\section*{The hot-electron tail of a low-voltage embedded cell}

\subsection*{Problem}

An embedded flash cell is programmed by channel electrons that fall through a potential difference $V=2.8\,\mathrm{V}$ before reaching the injection region at the drain. The kinetic energy $W$ is measured from the conduction-band minimum in that region; $q$ is the elementary charge and $k$ is Boltzmann's constant. An electron that starts at rest and loses no energy arrives with $W=qV$, the ballistic limit. The barrier to the storage layer has an assumed height $\Phi=3.1\,\mathrm{eV}$, above that limit. All results belong to the following model.

\begin{enumerate}
\item The injection region has $g(W)>0$ states per unit energy. Their occupation $f(W)\ll 1$ is steady, uniform and isotropic, and the total number of electrons is finite.
\item For $W\ge qV$, field heating, electron-electron scattering and transport along the channel are neglected. Electrons exchange energy with one optical phonon of assumed energy $E_p=60\,\mathrm{meV}$, in equilibrium at the lattice temperature $T_L$, with occupation
\begin{equation}
N=\frac{1}{\exp(E_p/kT_L)-1}.
\label{eq:bose}
\end{equation}
\item An electron at $W$ absorbs a phonon at the rate $CN\,g(W+E_p)$ and emits one at the rate $C(N+1)\,g(W-E_p)$. The coupling $C$ is constant and the rates are bounded.
\item In parts (c) and (d), $g$ is constant above $qV$, with an assumed rate $\nu_0=Cg=10\,\mathrm{ps^{-1}}$. Electrons with $W\ge\Phi$ escape into the storage layer at an assumed rate $\Gamma=0.1\,\mathrm{ps^{-1}}$. The channel maintains an assumed mean number $M_0=1$ of electrons in the strip $qV\le W<qV+E_p$. These parameters, like $V$ and $\Phi$, are independent of temperature and stored charge.
\end{enumerate}

\noindent
(a) Leaving escape out of the electron balance, derive the form of $f$ above $qV$.

\noindent
(b) Find $f(\Phi)/f(qV)$ at $T_L=300\,\mathrm{K}$ and $400\,\mathrm{K}$, and the voltage that changes this ratio by a decade.

\noindent
(c) Use this tail to find the injection current and the time to store $N_s=1000$ electrons.

\noindent
(d) Restore escape to the balance and find how much it changes that time.

\subsection*{Solution}

\paragraph{(a) The tail.}
Consider the energies $W$ and $W+E_p$. The lower one holds $g(W)f(W)$ electrons per unit energy, which move up by absorption. The upper one holds $g(W+E_p)f(W+E_p)$, which move down by emission. Since $f\ll1$, the final states count as empty. Multiplying each population by its rate gives the net upward flux
\begin{equation}
J(W)=C\,g(W)\,g(W+E_p)\,\bigl[Nf(W)-(N+1)f(W+E_p)\bigr].
\label{eq:flux}
\end{equation}
With $g$ in $\mathrm{eV^{-1}}$ and $C$ in $\mathrm{eV\,s^{-1}}$, the flux is in $\mathrm{eV^{-1}\,s^{-1}}$.

By premise 2, and with no escape, the population at $W\ge qV$ changes by the flux arriving from below minus the flux leaving upward. In the steady state,
\begin{equation}
g(W)\,\frac{\partial f}{\partial t}=J(W-E_p)-J(W)=0 .
\label{eq:balance}
\end{equation}
Thus $J$ has the same value on every step of a ladder $W_n=W_0+nE_p$, where $n=0,1,2,\dots$ and $qV\le W_0<qV+E_p$. A finite population requires $g(W_n)f(W_n)\to0$ as $n\to\infty$. The rates are bounded, so $J(W_n)\to0$ too. A constant that tends to zero is zero: the net phonon flux vanishes on every step.

The bracket in Eq.~\eqref{eq:flux} must then vanish, and Eq.~\eqref{eq:bose} gives
\begin{equation}
\frac{f(W+E_p)}{f(W)}=\frac{N}{N+1}=\exp\!\left(-\frac{E_p}{kT_L}\right)\equiv x .
\label{eq:ratio}
\end{equation}
Applying this ratio $n$ times from the ballistic limit yields
\begin{equation}
f(W)=f(qV)\exp\!\left(-\frac{W-qV}{kT_L}\right),\qquad W=qV+nE_p .
\label{eq:tail}
\end{equation}
Sampled at phonon steps, the tail falls with the lattice temperature. The coupling and the density of states have cancelled, and the voltage does not enter the slope.

To describe the energies between these samples, write
\begin{equation}
f(W)=P(W)\exp\!\left(-\frac{W-qV}{kT_L}\right),\qquad W\ge qV .
\label{eq:periodic}
\end{equation}
Equation~\eqref{eq:ratio} then states that $P(W+E_p)=P(W)$. Phonon steps do not connect different ladders, so the balance leaves the shape of $P$ within one period undetermined. Equations~\eqref{eq:ratio} to \eqref{eq:periodic} hold under premises 1 to 3 with no sink above $qV$.

\paragraph{(b) Occupation at the barrier.}
The energy deficit, counted in phonons, is
\begin{equation}
m=\frac{\Phi-qV}{E_p}=\frac{300\,\mathrm{meV}}{60\,\mathrm{meV}}=5.
\end{equation}
Because $m$ is a whole number, $\Phi$ lies on the ladder that starts at $qV$, and Eq.~\eqref{eq:tail} applies. At $300\,\mathrm{K}$,
\begin{equation}
\frac{f(\Phi)}{f(qV)}=x^m=\exp\!\left(-\frac{300\,\mathrm{meV}}{25.85\,\mathrm{meV}}\right)=9.12 \times 10^{-6}.
\end{equation}
At $400\,\mathrm{K}$, where $kT_L=34.47\,\mathrm{meV}$, the ratio is $1.66 \times 10^{-4}$.

Raising $V$ by $E_p/q$ removes one step and multiplies the ratio by $1/x$, as long as $qV$ stays at or below $\Phi$. Averaged over whole steps, one decade therefore takes
\begin{equation}
\Delta V=\frac{kT_L}{q}\ln 10 ,
\end{equation}
which is $59.5\,\mathrm{mV}$ at the lower temperature and $79.4\,\mathrm{mV}$ at the higher.

\paragraph{(c) Current and programming time.}
Let $M_n$ be the mean number of electrons in the $n$th strip above the ballistic limit:
\begin{equation}
M_n=\int_{qV+nE_p}^{qV+(n+1)E_p} g\,f(W)\,dW .
\end{equation}
For constant $g$, Eq.~\eqref{eq:ratio} gives $M_n=x^nM_0$, whatever the shape of $P$. The strips with $n\ge m$ lie above the barrier, so the injection rate is a geometric series:
\begin{equation}
R_0=\Gamma\sum_{n=m}^{\infty}M_n=\frac{\Gamma M_0}{1-x}\exp\!\left(-\frac{\Phi-qV}{kT_L}\right).
\label{eq:rate}
\end{equation}
At $300\,\mathrm{K}$, with $x=0.0982$,
\begin{equation}
R_0=\frac{(1.00 \times 10^{11}\,\mathrm{s^{-1}})\,(9.12 \times 10^{-6})}{0.902}=1.01 \times 10^{6}\,\mathrm{s^{-1}} .
\end{equation}
The current and the programming time are
\begin{equation}
I_0=qR_0=1.62 \times 10^{-13}\,\mathrm{A},\qquad t_0=\frac{N_s}{R_0}=0.988\,\mathrm{ms}.
\end{equation}
At $400\,\mathrm{K}$, $x=0.175$, and the same formulas give $I_0=3.23 \times 10^{-12}\,\mathrm{A}$ and $t_0=0.0497\,\mathrm{ms}$. With $M_0$ and $\Gamma$ fixed, the hotter model cell programs $19.9$ times faster.

\paragraph{(d) The effect of escape.}
Escape is a sink, so a net flux must now climb the ladder. Add the loss $-\Gamma gf$ to Eq.~\eqref{eq:balance} for $W\ge\Phi$, integrate over strip $n$, and divide by the emission rate $\nu_0(N+1)$:
\begin{equation}
xM_{n-1}-(1+x)M_n+M_{n+1}=
\begin{cases}
0, & 1\le n<m,\\
sM_n, & n\ge m,
\end{cases}
\qquad s=\frac{\Gamma}{\nu_0(N+1)} .
\label{eq:sink}
\end{equation}
The equations for $n\ge m$ are solved by $M_n\propto\lambda^n$ from $n=m-1$ upward, with
\begin{equation}
\lambda^2-(1+x+s)\lambda+x=0 .
\end{equation}
This polynomial is positive at $\lambda=0$ and negative at $\lambda=x$ and $\lambda=1$. One root therefore lies between $0$ and $x$, and the other exceeds $1$. A finite population selects
\begin{equation}
\lambda=\tfrac12\left[1+x+s-\sqrt{(1+x+s)^2-4x}\right].
\end{equation}

Below the barrier, Eq.~\eqref{eq:sink} says that the scaled flux $j=xM_n-M_{n+1}$ is the same for $n=0,\dots,m-1$. Iterating $M_{n+1}=xM_n-j$ from $n=0$ gives
\begin{equation}
M_m=x^mM_0-j\,\frac{1-x^m}{1-x}.
\end{equation}
On the last step $M_{m-1}=M_m/\lambda$, so $j=(x/\lambda-1)M_m$. Substituting this fixes $M_m$. The injection rate is now $R=\Gamma M_m/(1-\lambda)$, and division by Eq.~\eqref{eq:rate} gives
\begin{equation}
\frac{R}{R_0}=\frac{1-x}{1-\lambda}\left[1+\left(\frac{x}{\lambda}-1\right)\frac{1-x^m}{1-x}\right]^{-1}.
\label{eq:correction}
\end{equation}
Since $\lambda<x$, both factors are below one: escape depletes the tail.

At $300\,\mathrm{K}$, $N=0.109$, $s=0.00902$ and $\lambda=0.0972$, so $R/R_0=0.988$. At $400\,\mathrm{K}$ the ratio is $0.986$. Leaving the sink out of the balance thus changes the rate by less than 2 percent for the assumed $\Gamma$. If $\Gamma$ were as large as $\nu_0$, Eq.~\eqref{eq:correction} would give $R/R_0=0.463$ at $300\,\mathrm{K}$, and Eq.~\eqref{eq:rate} would overstate the rate by more than a factor of two.

The programming time $N_s/R$ follows the no-sink estimate $t_0\propto1/\Gamma$ while $\Gamma\ll\nu_0$, then levels off as escape outpaces the phonon steps that refill the tail. The figure shows both times against $\Gamma$ at $300\,\mathrm{K}$ and $400\,\mathrm{K}$, for $N_s=1000$ with $V=2.8\,\mathrm{V}$, $\nu_0=10\,\mathrm{ps^{-1}}$ and $M_0=1$ held fixed. The hotter cell is faster throughout, and at both temperatures the assumed $\Gamma$ lies well inside the range where the two times agree.

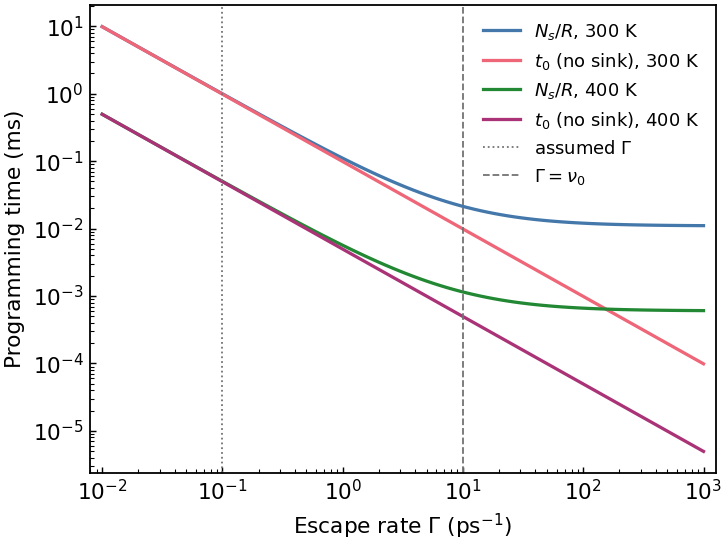

With the assumed escape rate included, the model cell stores $1000$ electrons in a time $N_s/R$ of $1.00\,\mathrm{ms}$ at $300\,\mathrm{K}$ and $0.0504\,\mathrm{ms}$ at $400\,\mathrm{K}$.